Dear colleague,

The components of a molecule's angular momentum along its own axes obey $[J_x,J_y]=-i\hbar J_z$, with the sign opposite to that of the laboratory components, and in consequence $J_x+iJ_y$ steps *down* the $k$ ladder. I derive both statements for you from the geometry of rotations, fix the phase of the ladder matrix element, and then work through the $J=3$ ladder of a rigid model of NH₃.

## Premises and conventions

I use two right-handed frames with their origin at the centre of mass. The space-fixed axes $X,Y,Z$ carry the index $A$, and the molecule-fixed axes $x,y,z$ carry the indices $\alpha,\beta$. As matrix indices, both sets run over 1, 2, 3. The orientation is the rotation matrix $R$ whose element $R_{A\alpha}$ is the cosine of the angle between axes $A$ and $\alpha$. Its columns are thus the molecular axes as you see them from the laboratory.

1. The molecule is nonlinear. Its axes are attached so that a rigid rotation $Q$ of the whole molecule sends $R$ to $QR$ and leaves the internal coordinates unchanged. All derivatives below are taken at fixed internal coordinates.
2. Spin is left out, and wavefunctions $\psi(R)$ are smooth, single-valued functions of the orientation.
3. Angular momentum generates rotations. A rotation $Q$ through the angle $\epsilon$ about the space-fixed axis $A$ turns $\psi(R)$ into $\psi(Q^{-1}R)=e^{-i\epsilon J_A/\hbar}\psi(R)$.

For a vector $\mathbf n$, define the matrix $G(\mathbf n)$ by $G(\mathbf n)\mathbf v=\mathbf n\times\mathbf v$. For the three unit column vectors $\mathbf e_a$ write $G_a=G(\mathbf e_a)$, so that $(G_a)_{bc}=-\varepsilon_{abc}$, with $\varepsilon_{abc}$ the Levi-Civita symbol. Then $e^{\epsilon G_a}$ is the right-handed rotation through $\epsilon$ about axis $a$. Matrix multiplication gives the first of the following relations, and the second holds because rotations preserve cross products:

$$[G_1,G_2]=G_3\ \text{ and cyclic},\qquad Q\,G(\mathbf n)\,Q^{\mathsf T}=G(Q\mathbf n).\tag{1}$$

The Euler angles are those of the $zyz$ convention,

$$R=e^{\phi G_3}\,e^{\theta G_2}\,e^{\chi G_3},\tag{2}$$

with $0\le\theta\le\pi$ and $0\le\phi,\chi<2\pi$. Here $\theta$ and $\phi$ are the polar angles of the molecular $z$ axis, and $\chi$ is the angle of rotation about it. Scalar products are taken with the volume element $\sin\theta\,d\phi\,d\theta\,d\chi$.

## The two sets of components

Write $J_A=-i\hbar D_A$. To first order in $\epsilon$, premise 3 says that $D_A\psi$ is the derivative of $\psi(e^{\epsilon G_A}R)$ with respect to $\epsilon$ at $\epsilon=0$. Applied to the nine elements of $R$ themselves, this reads

$$D_AR=G_AR.\tag{3}$$

I define the molecule-fixed components as the projections on the molecular axes, with the direction cosines standing to the left:

$$J_\alpha=\sum_A R_{A\alpha}J_A=-i\hbar D_\alpha.\tag{4}$$

The numbers $R_{A\alpha}$ at fixed $\alpha$ form the vector $R\mathbf e_\alpha$. Hence $D_\alpha R=G(R\mathbf e_\alpha)R$, and the second relation in (1) turns this into

$$D_\alpha R=RG_\alpha.\tag{5}$$

A space-fixed component therefore multiplies $R$ from the left, and a molecule-fixed component multiplies it from the right.

Every wavefunction is a function of the elements of $R$. By the chain rule, a linear combination of first derivatives is then fixed by its action on those elements. Two such operators that agree on $R$ are the same operator, and I use this in each of the next two sections.

## The operators in Euler angles

Differentiate (2), and use (1) to move each generator to the right end of the product:

$$\begin{aligned}
\partial_\chi R&=R\,G_3,\\
\partial_\theta R&=R\,(\sin\chi\,G_1+\cos\chi\,G_2),\\
\partial_\phi R&=R\,(-\sin\theta\cos\chi\,G_1+\sin\theta\sin\chi\,G_2+\cos\theta\,G_3).
\end{aligned}$$

Comparison with (5) gives $\partial_\chi=D_z$ and

$$\partial_\theta=\sin\chi\,D_x+\cos\chi\,D_y,\qquad 
\frac{\partial_\phi-\cos\theta\,\partial_\chi}{\sin\theta}=-\cos\chi\,D_x+\sin\chi\,D_y.$$

Multiply the first equation by $\sin\chi$ and the second by $-\cos\chi$, and add them to isolate $D_x$. The multipliers $\cos\chi$ and $\sin\chi$ isolate $D_y$. For $0<\theta<\pi$ you obtain

$$\begin{aligned}
J_x&=-i\hbar\left[\sin\chi\,\partial_\theta-\frac{\cos\chi}{\sin\theta}\,\partial_\phi+\cot\theta\cos\chi\,\partial_\chi\right],\\
J_y&=-i\hbar\left[\cos\chi\,\partial_\theta+\frac{\sin\chi}{\sin\theta}\,\partial_\phi-\cot\theta\sin\chi\,\partial_\chi\right],\\
J_z&=-i\hbar\,\partial_\chi.
\end{aligned}\tag{6}$$

Moving the generators to the left end instead, and comparing with (3), gives $\partial_\phi=D_Z$ and

$$\partial_\theta=-\sin\phi\,D_X+\cos\phi\,D_Y,\qquad 
\frac{\partial_\chi-\cos\theta\,\partial_\phi}{\sin\theta}=\cos\phi\,D_X+\sin\phi\,D_Y.$$

The same elimination yields

$$\begin{aligned}
J_X&=-i\hbar\left[-\sin\phi\,\partial_\theta-\cot\theta\cos\phi\,\partial_\phi+\frac{\cos\phi}{\sin\theta}\,\partial_\chi\right],\\
J_Y&=-i\hbar\left[\cos\phi\,\partial_\theta-\cot\theta\sin\phi\,\partial_\phi+\frac{\sin\phi}{\sin\theta}\,\partial_\chi\right],\\
J_Z&=-i\hbar\,\partial_\phi.
\end{aligned}\tag{7}$$

## The commutators

The commutator of two of the operators $D$ is again a linear combination of first derivatives, because the second derivatives cancel. It is therefore enough to evaluate it on $R$. The matrices $G_a$ are constants, so (5) and (3) give

$$D_xD_yR=(D_xR)\,G_2=R\,G_1G_2,\qquad D_XD_YR=G_2\,(D_XR)=G_2G_1R.$$

The generators appear in the order of the operators in the first case and in the reverse order in the second. Subtract the products with the operators interchanged and use (1):

$$[D_x,D_y]R=RG_3=D_zR,\qquad [D_X,D_Y]R=-G_3R=-D_ZR.$$

For one operator of each kind, both orders give the same matrix, $D_\alpha D_AR=G_ARG_\alpha=D_AD_\alpha R$. Multiplying by $(-i\hbar)^2$, we arrive at

$$\boxed{[J_x,J_y]=-i\hbar J_z,\qquad [J_X,J_Y]=+i\hbar J_Z,\qquad [J_\alpha,J_A]=0.}\tag{8}$$

The first two relations hold with cyclic permutations of the axes, since (1) does. The first is the anomalous commutation rule. No Hamiltonian entered its derivation, so it holds for a vibrating molecule with any choice of axes that meets premise 1.

## Hermiticity and the total angular momentum

To compute norms I need the operators to be Hermitian. Each $D$ is a real vector field on the set of orientations, which is compact and has no boundary. By (3) and (5) these fields are smooth everywhere, including the orientations with $\sin\theta=0$. By the divergence theorem, $-i\hbar D$ is Hermitian if the divergence of $D$ vanishes. For $D_x$, the divergence multiplied by $\sin\theta$ is

$$\partial_\theta(\sin\theta\sin\chi)+\partial_\phi(-\cos\chi)+\partial_\chi(\cos\theta\cos\chi)=0.$$

The corresponding terms cancel in the same way for $D_y$, $D_X$ and $D_Y$, and they vanish separately for $D_z$ and $D_Z$. All six components are thus Hermitian.

Since $R$ is orthogonal, (4) inverts to $J_A=\sum_\alpha R_{A\alpha}J_\alpha$. Square this, sum over $A$, and use (5) for the term in which $J_\alpha$ acts on a direction cosine:

$$\sum_AJ_A^2=\sum_\alpha J_\alpha^2-i\hbar\sum_{\alpha,\beta}(R^{\mathsf T}RG_\alpha)_{\alpha\beta}\,J_\beta.$$

The last sum vanishes because $(G_\alpha)_{\alpha\beta}=-\varepsilon_{\alpha\alpha\beta}=0$. Both frames therefore share one operator $\mathbf J^2$. Written in space-fixed components, it commutes with every $J_\alpha$ by (8); written in molecule-fixed components, it commutes with every $J_A$.

We can now choose simultaneous eigenfunctions of $\mathbf J^2$, $J_z$ and $J_Z$, with eigenvalues $\hbar^2\lambda$, $\hbar k$ and $\hbar m$. By (6) and (7) they have the form

$$\psi=e^{im\phi}f(\theta)\,e^{ik\chi},\tag{9}$$

and premise 2 makes $k$ and $m$ integers.

## The ladder

Define $J_\pm=J_x\pm iJ_y$, so that the subscript records the sign in this combination. The two operators are adjoints of each other. From (8),

$$[J_z,J_\pm]=-i\hbar J_y\pm i(i\hbar J_x)=\mp\hbar J_\pm.$$

It follows that $J_zJ_\pm\psi=\hbar(k\mp1)J_\pm\psi$. Thus $J_+$ lowers $k$ by one and $J_-$ raises it by one. Neither changes $\lambda$ or $m$, because both commute with $\mathbf J^2$ and $J_Z$.

The length of the new vector follows from

$$J_\mp J_\pm=J_x^2+J_y^2\pm i[J_x,J_y]=\mathbf J^2-J_z^2\pm\hbar J_z.\tag{10}$$

For a normalized $\psi$, the expectation value of (10) is

$$\lVert J_\pm\psi\rVert^2=\hbar^2\,[\lambda-k(k\mp1)].\tag{11}$$

The operator $\mathbf J^2-J_z^2$ is a sum of squares of Hermitian operators, so $k^2\le\lambda$ and the ladder must end in both directions. Call its highest value $k=J$. There $J_-\psi=0$, and (11) gives $\lambda=J(J+1)$. At the lowest value $J_+\psi=0$, so that $k(k-1)=J(J+1)$. The root $k=J+1$ lies above the top, which leaves $k=-J$. Hence $J$ is a non-negative integer and $k$ runs from $-J$ to $J$ in unit steps. The same argument with the space-fixed components, for which $J_X+iJ_Y$ raises $m$, gives $|m|\le J$.

Equation (11) fixes the modulus of the matrix element and leaves its phase free. My convention is to choose the phase of each state, going down from $k=J$, so that the element leading to it is real and positive. Then

$$\boxed{\langle J,k-1,m|\,J_x+iJ_y\,|J,k,m\rangle=\hbar\,a_k,\qquad a_k=\sqrt{J(J+1)-k(k-1)}.}\tag{12}$$

Taking the adjoint gives $\langle J,k+1,m|J_-|J,k,m\rangle=\hbar a_{k+1}$. The elements of $J_x$ and $J_y$ from $k$ to $k-1$ are $\hbar a_k/2$ and $-i\hbar a_k/2$. If you multiply each state by a phase $e^{i\delta_k}$, the element (12) acquires the factor $e^{i(\delta_k-\delta_{k-1})}$, while its modulus and the direction of the step stay the same.

## The wavefunctions on the ladder

Combining the first two lines of (6) gives

$$J_\pm=\hbar\,e^{\mp i\chi}\left[\pm\partial_\theta+\frac{i}{\sin\theta}\,\partial_\phi-i\cot\theta\,\partial_\chi\right].$$

The factor $e^{-i\chi}$ in $J_+$ shows you the lowering of $k$ directly. On a function of the form (9), $J_\pm/\hbar$ replaces $k$ by $k\mp1$ in the exponential and acts on the polar factor as

$$f\ \longrightarrow\ \pm\frac{df}{d\theta}+\frac{k\cos\theta-m}{\sin\theta}\,f.\tag{13}$$

At the top of the ladder, $J_-\psi=0$ becomes $df/d\theta=(J\cos\theta-m)f/\sin\theta$. Separating the variables and normalizing with the beta integral, we find

$$\psi_{JJm}=\sqrt{\frac{(2J+1)!}{8\pi^2(J+m)!\,(J-m)!}}\;\cos^{J+m}\!\frac\theta2\;\sin^{J-m}\!\frac\theta2\;e^{im\phi}e^{iJ\chi}.\tag{14}$$

This function satisfies premise 2: up to a constant it is a product of $J$ factors drawn from $(1\pm\cos\theta)e^{i(\chi\pm\phi)}$ and $\sin\theta\,e^{i\chi}$, each of which is linear in the elements of $R$. A first-order equation has one independent solution, and by (11) $J_-$ annihilates no state below the top. There is consequently one state for each allowed set $J,k,m$, and repeated use of (13) on (14) generates it with the phase of (12).

## The K ladder of a rigid NH₃ model

Take a rigid pyramid with masses $m_{\mathrm N}$ = 14.003 amu and $m_{\mathrm H}$ = 1.008 amu, an assumed bond length $r$ = 1.0 Å and an assumed H–N–H angle $\eta$ = 107°. I impose no exchange symmetry on the protons. The energies that follow belong to this model.

Put $z$ along the threefold axis. The hydrogen atoms form an equilateral triangle of side $2r\sin(\eta/2)$, so their squared distance from the axis is $\rho^2=\tfrac23r^2(1-\cos\eta)$. The nitrogen atom lies at a height $\sqrt{r^2-\rho^2}$ above their plane. The principal moments about the centre of mass are

$$I_z=3m_{\mathrm H}\rho^2,\qquad I_x=I_y=\tfrac32m_{\mathrm H}\rho^2+\frac{3m_{\mathrm H}m_{\mathrm N}}{m_{\mathrm N}+3m_{\mathrm H}}\,(r^2-\rho^2).$$

They come to $I_z$ = 2.61 amu Å² and $I_x$ = 1.65 amu Å². The rotational constants in wavenumber units are $B=\hbar/(4\pi cI_x)$ = 10.24 cm⁻¹ and $C=\hbar/(4\pi cI_z)$ = 6.47 cm⁻¹.

The Hamiltonian of the model is $H=\sum_\alpha J_\alpha^2/(2I_\alpha)$. By (10), $J_x^2+J_y^2=J_-J_+-\hbar J_z$, so $H$ is diagonal on the ladder, with

$$\frac{E_k}{hc}=B\,(a_k^2-k)+Ck^2=BJ(J+1)+(C-B)k^2.\tag{15}$$

The energy depends on $k$ through $K=|k|$. Since $C<B$ in this model, it falls as $K$ increases at fixed $J$.

Now choose $J=3$ and $m=0$, for which (14) is proportional to $\sin^3\theta\,e^{3i\chi}$. Write the unnormalized polar factors as $g_k(\theta)$. Each application of (13) gives $dg_k/d\theta+k\cot\theta\,g_k=s_kg_{k-1}$, with the functions $g_k$ and the numbers $s_k$ listed in the table. With the norms $n_k=\int_0^\pi g_k^2\sin\theta\,d\theta$, the matrix element of $J_+/\hbar$ between normalized states is $s_k\sqrt{n_{k-1}/n_k}$. This evaluates it by differentiation and integration, independently of the commutator argument.

| $k$ | $g_k(\theta)$ | $s_k$ | Element by integration | $a_k$ from (12) | $E_k/hc$ in cm⁻¹ |
|---|---|---|---|---|---|
| 3 | $\sin^3\theta$ | 6 | 2.4495 | 2.4495 | 88.9 |
| 2 | $\sin^2\theta\cos\theta$ | 1 | 3.1623 | 3.1623 | 107.8 |
| 1 | $\sin\theta\,(5\cos^2\theta-1)$ | 4 | 3.4641 | 3.4641 | 119.1 |
| 0 | $5\cos^3\theta-3\cos\theta$ | 3 | 3.4641 | 3.4641 | 122.8 |
| −1 | $-\sin\theta\,(5\cos^2\theta-1)$ | 10 | 3.1623 | 3.1623 | 119.1 |
| −2 | $\sin^2\theta\cos\theta$ | 1 | 2.4495 | 2.4495 | 107.8 |
| −3 | $-\sin^3\theta$ | 0 | 0 | 0 | 88.9 |

The two evaluations agree at every step, and $J_x+iJ_y$ annihilates the state at the bottom, $k=-3$.

If you kept the elements (12) but reordered $J_x^2+J_y^2$ with the laboratory sign, you would get $a_k^2+k$ in place of $a_k^2-k$ in (15). That would add $2Bk$ to each term value and split the pair $k=\pm1$ by a spurious $4B$ = 40.9 cm⁻¹. With the sign of (8) used both in the elements and in the reordering, the terms linear in $k$ cancel, and the two states form one degenerate $K=1$ level, lying $B-C$ = 3.77 cm⁻¹ below $K=0$.

The term value $E_k/hc$ is plotted against $k$ for $J=3$, with $B$ = 10.24 cm⁻¹ and $C$ = 6.47 cm⁻¹; only integer $k$ are states, and the curves guide your eye between them. The seven states of the table lie on the parabola (15), which is symmetric about $k=0$, so $k$ and $-k$ have the same energy. Reordering with the laboratory sign adds $2Bk$, which moves the maximum to positive $k$ and splits every pair $\pm k$ by a spurious $4BK$.

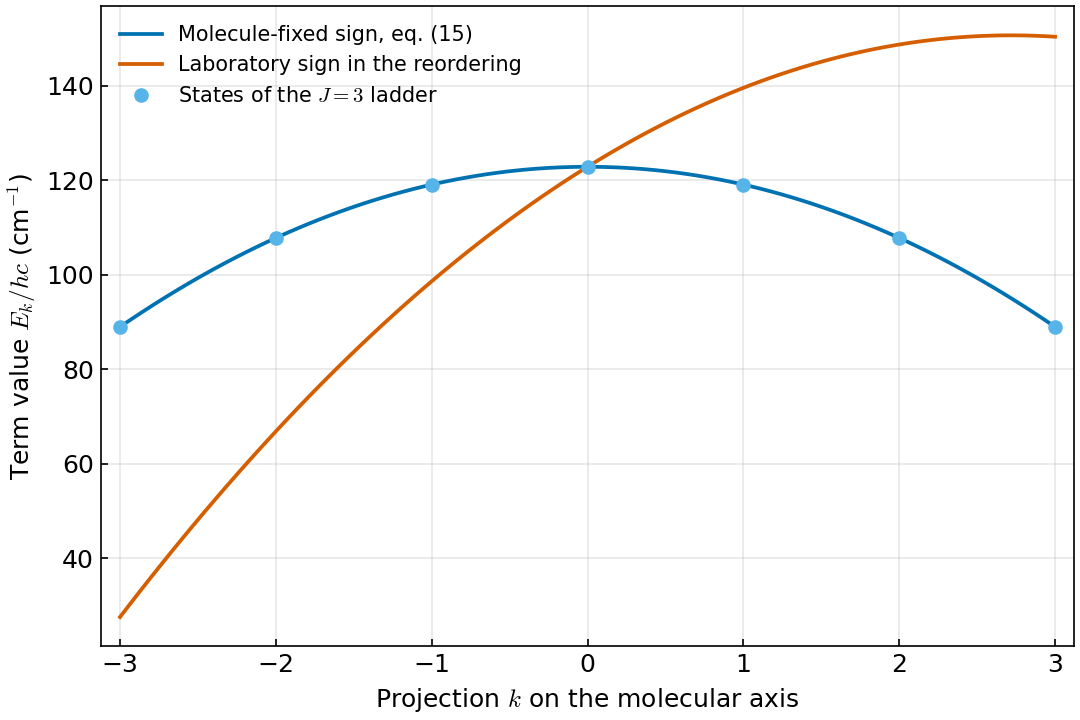

